Critical ellipticity of a four-hole Ge dot: inferring δ and K from two level spacings

The problem

A gate-defined Ge dot holds four holes at zero magnetic field. Spectroscopy gives two spacings, measured from the lowest pseudospin singlet S₋:

A = E(T) − E(S₋) = 0.14 meV, to the triplet T
B = E(O) − E(S₋) = 0.62 meV, to the singlet O with one hole in each p orbital

The readings and the level assignments are made for this exercise, and the readings are rounded as data are. Each spacing has a standard uncertainty u = 0.01 meV, rounding included, and the two errors are independent.

Find the orbital splitting δ, the exchange integral K, and the change of δ that would bring the triplet down to the singlet.

Model and conventions

• Energies are hole energies, so a higher value means a more excited hole state.
• The holes occupy a single heavy-hole band. Its two states m_J = ±3/2 act as a pseudospin ½, and the Hamiltonian doesn't depend on it.
• Two holes fill the s orbital and stay there. The other two occupy real orbitals px and py, with energies −δ/2 and +δ/2 about their mean. The mean field of the s shell is included in these energies.
• The Coulomb integrals keep their circular-dot values while δ varies. They are U for two holes in the same p orbital, U′ for one hole in each, and K > 0 for exchange.

Step 1: remove U

Rotate the orbitals by 45°: u₊ = (px + py)/√2 and u₋ = (px − py)/√2. Their product is (px² − py²)/2, so their exchange integral is (2U − 2U′)/4 = (U − U′)/2. In a circular dot it must equal K. Hence

U = U′ + 2·K.

Step 2: find the levels

Leave out the constant energy of the s shell and twice the mean p energy. The states with one hole in each orbital have

E(T) = U′ − K
E(O) = U′ + K.

The singlets px² and py² have diagonal energies U − δ and U + δ. The Coulomb interaction couples them with matrix element K. Reflection x → −x keeps O apart from them, because O is odd and they are even. With R = √(δ² + K²), the mixed singlets have

E(S₋) = U′ + 2·K − R
E(S₊) = U′ + 2·K + R.

The triplet lies below O because K > 0. It lies below S₋ when R < 3·K, that is, when δ² < 8·K². The critical splitting is therefore

δc = 2√2·K.

For δ < δc the ground state is the Hund triplet; for δ > δc it is S₋.

Step 3: invert the data

The level energies give

A = R − 3·K
B = R − K.

Subtracting gives K = (B − A)/2. Then R = B + K, and δ² = R² − K² = B(B + 2·K). Hence

δ = √[B(2B − A)]
δc = √2 (B − A).

The readings yield

K = 0.240 meV
δ = 0.826 meV
δc = 0.679 meV.

With K held fixed, δ must fall by

D = δ − δc = 0.147 meV

to reach the crossing. Any further reduction makes the triplet the ground state.

The level energies, measured from U′, are plotted against δ with K fixed at 0.240 meV. S₋ falls as δ grows and crosses the flat triplet level at δc. The inferred δ lies just to the right of this crossing, where S₋ is the ground state.

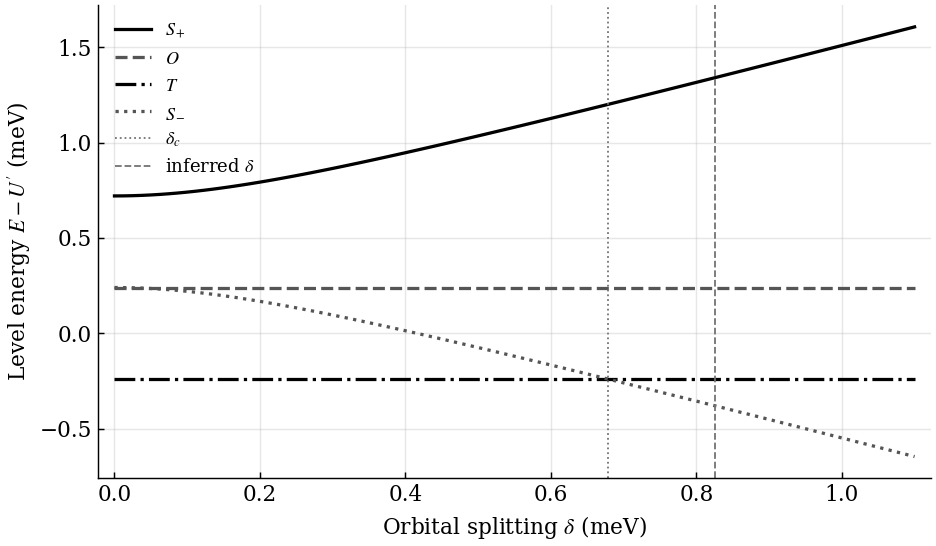

Step 4: carry the errors through

For small errors, expand each result to first order in A and B. The derivatives of δ are

∂δ/∂A = −B/(2δ)
∂δ/∂B = (4B − A)/(2δ).

Adding the independent contributions in quadrature gives

u(K) = u/√2 = 0.007 meV
u(δ) = u √[B² + (4B − A)²]/(2δ) = 0.015 meV
u(δc) = 2u = 0.020 meV.

The error of D needs more care, because δ and δc come from the same two readings. Differentiate D itself:

∂D/∂A = √2 − B/(2δ) = 1.039
∂D/∂B = (4B − A)/(2δ) − √2 = 0.003.

These give u(D) = 0.010 meV. Treating δ and δc as independent would give 0.025 meV, which is too large: their errors are positively correlated and partly cancel in the difference.

At the crossing, A = 0 and δ = √2 B. There ∂D/∂B vanishes and ∂D/∂A = 3√2/4. To first order in A, the distance to the crossing is thus D = (3√2/4)A, whatever the value of B. To improve D near the crossing, measure the singlet–triplet spacing A more precisely.

Step 5: predict a level that wasn't used

The upper mixed singlet should lie at

E(S₊) − E(S₋) = 2·R = 3B − A = 1.720 meV,

with standard uncertainty √10 u = 0.032 meV. A measurement of this spacing tests the model, since δ and K are already fixed by A and B.